\section*{Device, premises and result}

I consider a gated diode on thermally oxidised silicon after a hydrogen anneal. An $n^+$ region lies in a $p$-type body of acceptor density $N_A$, and a gate covers an area $A$ of the oxidised body next to the junction. The junction is held at a reverse bias $V_R>0$. The gate sets the band bending $\psi$ at the surface, which I count from flat band and positive towards inversion. I want the current $I_s$ generated at the interface states under the gate, counted positive in the reverse direction. Currents generated in the silicon itself add to $I_s$ and are not part of it.

I write $q>0$ for the elementary charge, $k$ for Boltzmann's constant and $T$ for the temperature. At the surface the band edges are $E_c$ and $E_v$, the intrinsic level is $E_i$, and the electron and hole densities per unit volume are $n_s$ and $p_s$. The intrinsic density is $n_i$. Both derivations start from five premises.

\begin{itemize}
\item[P1.] The interface states are independent one-electron levels of degeneracy one. Each exchanges carriers with the two bands at the surface, and none with other interface states or with the gate.
\item[P2.] Their density $D_{it}$, per unit area and unit energy, is the same at every energy $E$ in the gap and at every point under the gate.
\item[P3.] Electrons and holes have the same capture cross section $\sigma$, independent of $E$, and the same mean thermal speed $v_{th}$. I write $c=\sigma v_{th}$ for the capture coefficient.
\item[P4.] The carriers are non-degenerate and at the lattice temperature, and $n_s$ and $p_s$ are uniform under the gate and constant in time.
\item[P5.] The net number of electrons released is collected by the $n^+$ region, and the net number of holes by the body. The oxide carries no current.
\end{itemize}

I use one dimensionless energy and two dimensionless measures of the surface carrier densities,
\begin{equation}
u=\frac{E-E_i}{kT},\qquad b=\frac{n_s+p_s}{2n_i},\qquad \rho=\frac{n_sp_s}{n_i^2}.
\label{eq:defs}
\end{equation}
The geometric mean of two densities does not exceed their arithmetic mean, so $\rho\le b^2$. By a depleted surface I mean $b\ll1$: both carrier densities lie far below $n_i$, and then $\rho\ll1$ as well. The result to be derived is that depleting the surface adds the current
\begin{equation}
I_0=\tfrac12\,q\,n_i\,s_0\,A,\qquad s_0=\pi kT\,\sigma v_{th}D_{it},
\label{eq:result}
\end{equation}
and that this step disappears when the surface inverts. The factor $\tfrac12$ belongs to this definition of $s_0$. With the generation velocity $s_g=s_0/2$ the same current reads $qn_is_gA$.

\section*{Route 1: steady state of the mean occupancy}

\subsection*{The rate equation}

Let $f$ be the fraction of the states at energy $E$ that hold an electron. An empty state is filled by capturing an electron, at the rate $cn_s$, or by emitting a hole, at a rate $e_p$. A filled state is emptied by capturing a hole, at the rate $cp_s$, or by emitting an electron, at a rate $e_n$. Hence
\begin{equation}
\frac{df}{dt}=(cn_s+e_p)(1-f)-(cp_s+e_n)f.
\label{eq:rate}
\end{equation}

I fix the two emission rates from thermal equilibrium. With a Fermi level $E_F$, the occupancy and the carrier densities are
\begin{equation}
f_0=\frac{1}{1+e^{(E-E_F)/kT}},\qquad n_0=n_ie^{(E_F-E_i)/kT},\qquad p_0=n_ie^{(E_i-E_F)/kT}.
\end{equation}
Detailed balance requires the exchange with each band to vanish separately, so that $e_nf_0=cn_0(1-f_0)$ and $e_p(1-f_0)=cp_0f_0$. Since $(1-f_0)/f_0=e^{(E-E_F)/kT}$, the Fermi level drops out of both conditions:
\begin{equation}
e_n=cn_ie^{u},\qquad e_p=cn_ie^{-u}.
\label{eq:emit}
\end{equation}
I assume that $c$, $e_n$ and $e_p$ keep these values when the diode is biased.

Equation~\eqref{eq:rate} is linear in $f$. A departure from its stationary solution decays as $e^{-\lambda t}$, where $\lambda$ is the sum of the four rates,
\begin{equation}
\lambda=c(n_s+p_s)+e_n+e_p=2cn_i\,(b+\cosh u).
\label{eq:lambda}
\end{equation}
The stationary solution is
\begin{equation}
f=\frac{cn_s+e_p}{\lambda},\qquad 1-f=\frac{cp_s+e_n}{\lambda}.
\end{equation}
The net rate at which one state supplies electrons to the conduction band is emission minus capture, $g=e_nf-cn_s(1-f)$. When I insert the stationary occupancy, the two terms $cn_se_n$ cancel, and $e_ne_p=c^2n_i^2$ leaves
\begin{equation}
g=\frac{e_ne_p-c^2n_sp_s}{\lambda}=\frac{cn_i\,(1-\rho)}{2\,(b+\cosh u)}.
\label{eq:g}
\end{equation}
The net rate of hole emission, $e_p(1-f)-cp_sf$, differs from $g$ by $df/dt$, which is zero. Thus $g$ is the rate of pair generation per state.

\subsection*{The integral over the gap}

By P5 the electron current into the $n^+$ region is $q$ times the total net rate of electron emission. The hole current into the body is the same current at the other terminal, so I count it once. An interval $du$ contains $AD_{it}kT\,du$ states, which gives
\begin{equation}
I_s=qAD_{it}kT\int g\,du=qAD_{it}kT\,cn_i\,(1-\rho)\,J(b),
\label{eq:Is1}
\end{equation}
with
\begin{equation}
J(b)=\int_{-\infty}^{\infty}\frac{du}{2\,(b+\cosh u)}.
\end{equation}
The gap ends at $u_c=(E_c-E_i)/kT$ and at $-u_v$, where $u_v=(E_i-E_v)/kT$, and I have moved these limits to infinity. For every $b\ge0$ the integrand is smaller than $e^{-|u|}$, so the two added tails contribute
\begin{equation}
\delta J<e^{-u_c}+e^{-u_v}.
\label{eq:tails}
\end{equation}
I take $u_c,u_v\gg1$ and drop $\delta J$.

The substitution $y=e^u$ makes the integrand rational:
\begin{equation}
J(b)=\int_0^\infty\frac{dy}{y^2+2by+1}.
\end{equation}
For $b<1$ I complete the square, $(y+b)^2+(1-b^2)$, and obtain
\begin{equation}
J=\frac{1}{\sqrt{1-b^2}}\left[\frac{\pi}{2}-\arctan\frac{b}{\sqrt{1-b^2}}\right]=\frac{\arccos b}{\sqrt{1-b^2}}.
\end{equation}
For $b>1$ the denominator factorises as $(y+y_+)(y+y_-)$, with $y_\pm=b\pm\sqrt{b^2-1}$ and $y_+y_-=1$. Partial fractions then give
\begin{equation}
J=\frac{\ln(y_+/y_-)}{y_+-y_-}=\frac{\operatorname{arcosh}b}{\sqrt{b^2-1}}.
\end{equation}
Both forms tend to $1$ at $b=1$, and $J(0)=\pi/2$. I normalise by writing $F=2J/\pi$. Equation~\eqref{eq:Is1} becomes
\begin{equation}
I_s=\tfrac12\,qn_iA\,\bigl(\pi kT\sigma v_{th}D_{it}\bigr)\,(1-\rho)\,F(b)=I_0\,(1-\rho)\,F(b),
\label{eq:full}
\end{equation}
where
\begin{equation}
F(b)=\frac{2}{\pi}\times
\begin{cases}
\dfrac{\arccos b}{\sqrt{1-b^2}}, & 0\le b<1,\\[2ex]
\dfrac{\operatorname{arcosh}b}{\sqrt{b^2-1}}, & b>1.
\end{cases}
\label{eq:F}
\end{equation}

\subsection*{Depletion and inversion}

The integrand of $J$ decreases with $b$ at every $u$, so $F$ falls monotonically from $F(0)=1$. Its initial fall is bounded by
\begin{equation}
J(0)-J(b)=\int_{-\infty}^{\infty}\frac{b\,du}{2\cosh u\,(b+\cosh u)}\le b\int_{-\infty}^{\infty}\frac{du}{2\cosh^2u}=b.
\end{equation}
Together with $\rho\le b^2$ this gives, for $b<1$,
\begin{equation}
0\le1-\frac{I_s}{I_0}\le\frac{2b}{\pi}+b^2.
\label{eq:bound}
\end{equation}
A depleted surface therefore carries the current $I_0$ of Eq.~\eqref{eq:result}, whatever the separate values of $n_s$ and $p_s$. This independence makes the top of the step a plateau.

At an inverted surface $n_s\gg n_i$ and $n_s\gg p_s$, so $b\simeq n_s/2n_i$ is large. With $\operatorname{arcosh}b\simeq\ln2b$, and with a reverse bias that keeps $\rho\ll1$, I find
\begin{equation}
\frac{I_s}{I_0}\simeq\frac{4}{\pi}\,\frac{n_i}{n_s}\,\ln\frac{n_s}{n_i}.
\label{eq:inv}
\end{equation}
This tends to zero as $n_s/n_i$ grows, so the step disappears.

\section*{Route 2: timing the jumps of a single state}

I now follow one interface state through its random sequence of jumps and calculate the mean time it takes to deliver one pair. I use neither an occupancy nor a Fermi level, and I take no equation from Route~1.

\subsection*{Jump rates from a sum over band states}

I take a volume $\Omega$ of silicon at the surface and label its conduction-band states, spin included, by $j$, with energies $E_j$ and speeds $v_j$. An electron in state $j$ carries the flux $v_j/\Omega$. An empty interface state with a cross section $\sigma$ that is independent of $j$ captures it at the rate
\begin{equation}
w_j^{\downarrow}=\frac{\sigma v_j}{\Omega}.
\end{equation}
The energy $E_j-E$ goes to the lattice, which I treat as a heat bath at temperature $T$. Microscopic reversibility of the coupling to such a bath fixes the rate of the reverse jump:
\begin{equation}
w_j^{\uparrow}=w_j^{\downarrow}\,e^{-(E_j-E)/kT}.
\end{equation}
I define the effective density of states and the mean speed by
\begin{equation}
N_c=\frac1\Omega\sum_je^{-(E_j-E_c)/kT},\qquad v_{th}=\frac{1}{\Omega N_c}\sum_jv_j\,e^{-(E_j-E_c)/kT}.
\end{equation}
For a parabolic isotropic band of mass $m$ this convention gives $v_{th}=(8kT/\pi m)^{1/2}$.

By P4 the band states are occupied with the small probabilities $(n_s/N_c)\,e^{-(E_j-E_c)/kT}$, and I count the final state of an emission as free. Summing $w_j^{\downarrow}$ with these probabilities gives the electron capture rate $r_n$. Summing $w_j^{\uparrow}$ over all final states gives the electron emission rate:
\begin{equation}
r_n=\sigma v_{th}n_s,\qquad e_n=\sigma v_{th}N_c\,e^{-(E_c-E)/kT}.
\end{equation}
To emit a hole, the state takes an electron from a valence-band state of energy $E_l$, and the bath supplies $E-E_l$. The same two sums over the valence band, with its effective density of states $N_v$, give
\begin{equation}
r_p=\sigma v_{th}p_s,\qquad e_p=\sigma v_{th}N_v\,e^{-(E-E_v)/kT}.
\end{equation}
The intrinsic density and level are defined by $n_i=N_ce^{-(E_c-E_i)/kT}=N_ve^{-(E_i-E_v)/kT}$. In the variables of Eq.~\eqref{eq:defs}, the combinations I shall need are therefore
\begin{equation}
\begin{aligned}
e_n+e_p&=2cn_i\cosh u, & e_ne_p&=c^2n_i^2,\\
r_n+r_p&=2cn_i\,b, & r_nr_p&=c^2n_i^2\,\rho.
\end{aligned}
\label{eq:comb}
\end{equation}

\subsection*{A walk on the integers}

I start the state empty. Let $N_n$ and $N_p$ be the net numbers of electrons and holes it has since released, and put $x=N_n+N_p$. Every emission raises $x$ by one and every capture lowers it by one. Charge conservation makes $N_p-N_n$ equal to $0$ when the state is empty and to $1$ when it is filled. Even $x$ thus means an empty state and odd $x$ a filled one, and at $x=2M$ the state has delivered $M$ pairs.

From an even site the walk steps forward at the rate $e_p$ and backward at the rate $r_n$. From an odd site it steps forward at the rate $e_n$ and backward at the rate $r_p$. I assume that the jumps have no memory, so that these four rates determine the process.

Let $\tau_0$ be the mean time needed to reach $x+1$ for the first time from an even site $x$, and $\tau_1$ the same time from an odd site. On an even site the mean wait for any jump is $1/(e_p+r_n)$. With probability $r_n/(e_p+r_n)$ that jump goes backward. The walk then needs a mean time $\tau_1$ to regain its starting site and a further $\tau_0$ to pass it. With the same argument for an odd site,
\begin{equation}
\tau_0=\frac{1+r_n(\tau_1+\tau_0)}{e_p+r_n},\qquad \tau_1=\frac{1+r_p(\tau_0+\tau_1)}{e_n+r_p}.
\end{equation}
Clearing the denominators gives
\begin{equation}
e_p\tau_0=1+r_n\tau_1,\qquad e_n\tau_1=1+r_p\tau_0.
\label{eq:passage}
\end{equation}

To show that these means are finite, I place a reflecting wall far behind the walker. Equations~\eqref{eq:passage} then become a recursion that gives the passage time at each site from that at the site behind it, starting from a finite value at the wall. Two steps of the recursion form a linear map with an added constant, and its slope is $r_nr_p/e_ne_p=\rho$. For $\rho<1$ the passage times rise to the fixed point of this map as the wall recedes. That fixed point is
\begin{equation}
\tau_0=\frac{e_n+r_n}{e_ne_p-r_nr_p},\qquad \tau_1=\frac{e_p+r_p}{e_ne_p-r_nr_p}.
\end{equation}
One pair takes two steps forward. With Eq.~\eqref{eq:comb}, its mean time is
\begin{equation}
\tau=\tau_0+\tau_1=\frac{2\,(b+\cosh u)}{cn_i\,(1-\rho)}.
\label{eq:tau}
\end{equation}

The first passages from $0$ to $2$, from $2$ to $4$ and so on take independent, identically distributed times. By the law of large numbers the state delivers pairs at the long-time rate $1/\tau$. After each passage the state is empty again, one more electron has gone to the $n^+$ region and one more hole to the body. One charge $q$ has therefore passed through the external circuit, and the state contributes the mean current $q/\tau$.

\subsection*{Adding the states by residues}

The states are independent, so their mean currents add:
\begin{equation}
I_s=qAD_{it}kT\int\frac{du}{\tau}=\tfrac12\,qn_iA\,kT\,cD_{it}\,(1-\rho)\,K(b),
\label{eq:Is2}
\end{equation}
where
\begin{equation}
K(b)=\int_{-\infty}^{\infty}\frac{du}{b+\cosh u}.
\end{equation}
Since $1/\tau<cn_ie^{-|u|}$, I have again extended the integral beyond band edges that lie many $kT$ from $E_i$.

I integrate $z/(b+\cosh z)$ anticlockwise around the rectangle with corners $\pm L$ and $\pm L+2\pi i$. The vertical sides vanish as $Le^{-L}$ when $L\to\infty$. The denominator has the period $2\pi i$, so the lower and upper sides combine to
\begin{equation}
\int_{-\infty}^{\infty}\frac{u-(u+2\pi i)}{b+\cosh u}\,du=-2\pi i\,K(b).
\end{equation}
By the residue theorem, $K$ is minus the sum of the enclosed residues. The poles lie where $\cosh z=-b$, and for $b\ne1$ each is simple, with residue $z/\sinh z$.

For $b=\cos\theta$ with $0<\theta\le\pi/2$, the poles are at $z=i(\pi\mp\theta)$, and
\begin{equation}
K=-\left[\frac{\pi-\theta}{\sin\theta}-\frac{\pi+\theta}{\sin\theta}\right]=\frac{2\theta}{\sin\theta}.
\label{eq:Ktheta}
\end{equation}
For $b=\cosh\eta$ with $\eta>0$, they are at $z=i\pi\mp\eta$, and
\begin{equation}
K=-\left[\frac{i\pi-\eta}{\sinh\eta}-\frac{i\pi+\eta}{\sinh\eta}\right]=\frac{2\eta}{\sinh\eta}.
\label{eq:Keta}
\end{equation}
Continuity gives $K(1)=2$.

\subsection*{Depletion and inversion}

In the depleted limit $b\to0$, I have $\rho\to0$, $\theta\to\pi/2$ and $K\to\pi$. Equation~\eqref{eq:Is2} becomes
\begin{equation}
I_s=\tfrac12\,qn_iA\,\pi kT\sigma v_{th}D_{it},
\end{equation}
which is Eq.~\eqref{eq:result}. In this limit the walk makes no backward steps, and $\tau=1/e_p+1/e_n$. A state at $E_i$ is the fastest, with two equal waits of $1/cn_i$ for each pair; these two waits produce the factor $\tfrac12$. A state elsewhere is slower by the factor $\cosh u$. The integral of $1/\cosh u$ is $\pi$, so the whole gap generates as much as $\pi kTD_{it}$ states per unit area placed at $E_i$.

For the inverted surface I set $r_p=0$. A state that has just emitted an electron goes on to emit a hole with probability $e_p/(e_p+r_n)$; otherwise it recaptures an electron and starts again. One pair thus takes on average $(e_p+r_n)/e_p$ attempts, each of mean length $1/e_n+1/(e_p+r_n)$. Their product is
\begin{equation}
\tau=\frac1{e_n}+\frac1{e_p}+\frac{r_n}{e_ne_p}=\frac{2\cosh u}{cn_i}+\frac{n_s}{cn_i^2},
\end{equation}
in agreement with Eq.~\eqref{eq:tau}. Recapture adds the same delay $n_s/cn_i^2$ to every state. For $n_s\gg n_i$ this delay exceeds the two emission waits across an energy range of width $2kT\ln(n_s/n_i)$. Equation~\eqref{eq:Keta} with $e^\eta\simeq n_s/n_i$ gives
\begin{equation}
\frac{I_s}{I_0}=\frac{K}{\pi}\simeq\frac4\pi\,\eta\,e^{-\eta}\simeq\frac4\pi\,\frac{n_i}{n_s}\ln\frac{n_s}{n_i}.
\end{equation}
The step disappears because inversion electrons refill the states before these can emit holes. Comparing Eqs.~\eqref{eq:Ktheta} and \eqref{eq:Keta} with Eq.~\eqref{eq:F}, I find $K=\pi F$ for every $b$. The two routes therefore agree on the flanks of the step as well as on its height.

\section*{The step as a function of gate voltage}

To place the step I need $n_s$ and $p_s$ in terms of $\psi$. I add a sixth premise, P6: the hole quasi-Fermi level at the surface equals that of the body, and the electron quasi-Fermi level equals that of the $n^+$ region, which lies $qV_R$ lower. With fully ionised acceptors, $N_A\gg n_i$ and $\psi_F=(kT/q)\ln(N_A/n_i)$,
\begin{equation}
p_s=n_ie^{q(\psi_F-\psi)/kT},\qquad n_s=n_ie^{q(\psi-\psi_F-V_R)/kT}.
\end{equation}
Equation~\eqref{eq:defs} then gives
\begin{equation}
\rho=e^{-qV_R/kT},\qquad b=e^{-qV_R/2kT}\cosh\frac{q(\psi-\psi_F-V_R/2)}{kT}.
\label{eq:bpsi}
\end{equation}
The current is symmetric in $\psi$ about the centre $\psi_F+V_R/2$, where $b$ has its minimum $e^{-qV_R/2kT}$. A plateau with $b\ll1$ therefore requires $qV_R\gg kT$.

I define the edges of the step by $F(b_h)=\tfrac12$, whose root is $b_h=1.86$. Solving Eq.~\eqref{eq:bpsi} for the band bending gives
\begin{equation}
\psi_\pm=\psi_F+\frac{V_R}{2}\pm\frac{kT}{q}\operatorname{arcosh}\left(b_he^{qV_R/2kT}\right).
\end{equation}
For $qV_R\gg kT$ the width $\psi_+-\psi_-$ is $V_R+2(kT/q)\ln2b_h$, and the upper edge lies at $n_s=2b_hn_i$. The threshold of strong inversion, defined by $n_s=N_A$, lies at $\psi_T=2\psi_F+V_R$. Hence
\begin{equation}
\psi_T-\psi_+=\frac{kT}{q}\ln\frac{N_A}{2b_hn_i},
\end{equation}
and for $N_A>2b_hn_i$ the current falls to half its height in weak inversion, before the threshold is reached.

To convert $\psi$ to a gate voltage $V_G$ in the range $0\le\psi\le\psi_T$, I use the depletion approximation and count the acceptor charge alone. Gauss's law gives
\begin{equation}
V_G-V_{FB}=\psi+\frac{\sqrt{2\varepsilon_s\varepsilon_0qN_A\psi}}{C_{ox}},\qquad C_{ox}=\frac{\varepsilon_{ox}\varepsilon_0}{t_{ox}}.
\label{eq:VG}
\end{equation}
Here $V_{FB}$ is the flat-band voltage, $\varepsilon_0$ the vacuum permittivity, $\varepsilon_s$ and $\varepsilon_{ox}$ the relative permittivities of silicon and oxide, and $t_{ox}$ the oxide thickness.

For a numerical case I take $T=300$~K, $V_R=1$~V and $A=0.1~\mathrm{mm^2}$. For silicon I use the compiled values $E_g=1.12$~eV for the gap (Wing 2021) and $\varepsilon_s=11.7$ (Ioffe Institute). I represent the annealed interface by the assumed parameters $D_{it}=10^{10}~\mathrm{cm^{-2}\,eV^{-1}}$ and $\sigma=10^{-16}~\mathrm{cm^2}$. I also assume $v_{th}=10^{7}~\mathrm{cm/s}$, $n_i=10^{10}~\mathrm{cm^{-3}}$, $N_A=10^{16}~\mathrm{cm^{-3}}$, $t_{ox}=20$~nm and $\varepsilon_{ox}=3.9$, and I put $E_i$ at midgap. The numbers that follow belong to this model.

Equation~\eqref{eq:result} gives $s_0=0.812~\mathrm{cm/s}$ and $I_0=0.651$~pA. In the terms of Route~2, this current is that of $8.12 \times 10^{5}$ states at $E_i$, each delivering one pair every $0.20$~s on average. Equations~\eqref{eq:full}, \eqref{eq:bpsi} and \eqref{eq:VG} give the course of the step.

\begin{center}
\begin{tabular}{lccc}
\hline
Surface condition & $\psi$ (V) & $V_G-V_{FB}$ (V) & $I_s/I_0$\\
\hline
Flat band & $0$ & $0$ & $1.76 \times 10^{-5}$\\
Lower edge & $0.323$ & $0.513$ & $0.500$\\
Centre & $0.857$ & $1.166$ & $1.00$\\
$n_s=n_i$ & $1.357$ & $1.746$ & $0.770$\\
Upper edge & $1.391$ & $1.785$ & $0.500$\\
Strong-inversion threshold & $1.714$ & $2.151$ & $1.76 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}

The last entry agrees with Eq.~\eqref{eq:inv} at $n_s=N_A$. By Eq.~\eqref{eq:tails}, extending the energy integral changes $I_s/I_0$ by less than $(4/\pi)e^{-E_g/2kT}=5.0 \times 10^{-10}$, which is smaller than every ratio in the table. The interface charge omitted from Eq.~\eqref{eq:VG} can shift the gate voltage by at most $qD_{it}E_g/C_{ox}=10$~mV, the shift for filling every state in the gap.

How does the reverse bias shape the step? I plot $I_s/I_0$ from Eqs.~\eqref{eq:full} and \eqref{eq:bpsi} against $\psi$ for $V_R=0.1$, $0.5$ and $1$~V, at $T=300$~K and $\psi_F=0.357$~V. The smallest bias gives a rounded peak that stays below $I_0$, while the larger two reach the same plateau: the lower edge hardly moves, and the upper edge follows $V_R$, staying below the threshold $\psi_T$, which is marked for the largest bias.

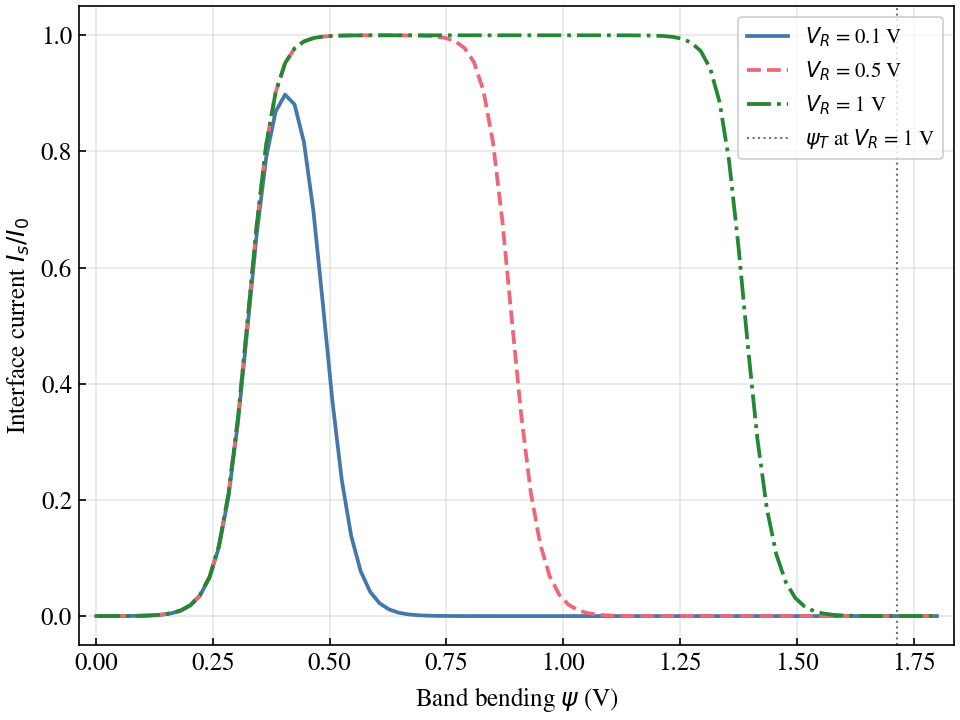

\section*{What each route assumes}

\subsection*{Route 1}

Route~1 assumes that the mean occupancy obeys the linear rate equation~\eqref{eq:rate}. It takes the capture coefficient $c$ as given, so it needs no band structure and no separate meaning for $\sigma$ and $v_{th}$. It obtains the emission rates from the Fermi function and detailed balance in equilibrium. Its additional premise is that these rates carry over unchanged to the biased diode, which includes their independence of the surface electric field.

It also assumes that the occupancy has become stationary. By Eq.~\eqref{eq:lambda} the longest relaxation time is at most $1/2cn_i$, or $50$~ms in the model, so the gate voltage has to be held for a time long compared with this. The route places no condition on $\rho$. Equation~\eqref{eq:full} gives zero current at $\rho=1$ and a negative current, that is net recombination, for $\rho>1$.

\subsection*{Route 2}

Route~2 assumes more about the individual transitions. The band states at the surface have definite energies and speeds, one cross section serves for all of them, and the lattice is a heat bath whose coupling obeys microscopic reversibility. The cross section and the band states are taken to be independent of the surface field. From these premises the route derives the emission rates without requiring the interface state to be in equilibrium with the carriers.

It further assumes jumps without memory, which I used in setting up Eq.~\eqref{eq:passage}. On the plateau this can be weakened: with no backward steps, the law of large numbers needs independent, identically distributed cycles of mean length $1/e_p+1/e_n$, whatever the distribution of the waits. The current is defined as a long-time average. The passage times are finite for $\rho<1$, so the derivation covers net generation, which under P6 means reverse bias.

\subsection*{Both routes}

Both routes rest on P1 to P5 and on band edges many $kT$ from $E_i$, so their agreement checks the calculation and leaves these premises untested. Neither uses P6 for the height of the step. By Eq.~\eqref{eq:bound} the height follows from $b\ll1$, however the carriers are removed. P6 enters in the positions of the edges, and the depletion approximation in their conversion to gate voltage.

The uniform density of P2 allowed me to take $D_{it}$ out of the integral. If it varies with energy, Eqs.~\eqref{eq:g} and \eqref{eq:tau} at $b=0$ both show that $s_0$ contains the weighted mean
\begin{equation}
\bar D_{it}=\frac1\pi\int_{-\infty}^{\infty}\frac{D_{it}(E_i+ukT)}{\cosh u}\,du.
\end{equation}
The range $|u|<a$ carries the fraction $(2/\pi)\arctan(\sinh a)$ of the weight. Thus $93.7$\% of the weight lies within $3kT=77.6$~meV of the intrinsic level.

The equal capture coefficients of P3 placed the fastest state at $E_i$. With unequal coefficients $c_n$ and $c_p$, both independent of energy, either route has $e_n=c_nn_ie^u$ and $e_p=c_pn_ie^{-u}$. Their sum is
\begin{equation}
e_n+e_p=2\bar c\,n_i\cosh(u+u_0),\qquad \bar c=\sqrt{c_nc_p},\qquad u_0=\tfrac12\ln\frac{c_n}{c_p},
\end{equation}
and their product is $\bar c^{\,2}n_i^2$. For uniform $D_{it}$ the shift $u_0$ drops out of the integral, provided the fastest state, now at $u=-u_0$, stays many $kT$ from the band edges. Equation~\eqref{eq:full} then holds with
\begin{equation}
s_0=\pi kT\,\bar c\,D_{it},\qquad b=\frac{c_nn_s+c_pp_s}{2\bar c\,n_i}.
\end{equation}
At known $T$, $n_i$ and $A$, the height of the step therefore determines the product $\bar cD_{it}$. The ratio of the step heights after and before a hydrogen anneal equals the ratio of the interface-state densities under the further premise that the anneal leaves $\bar c$ unchanged.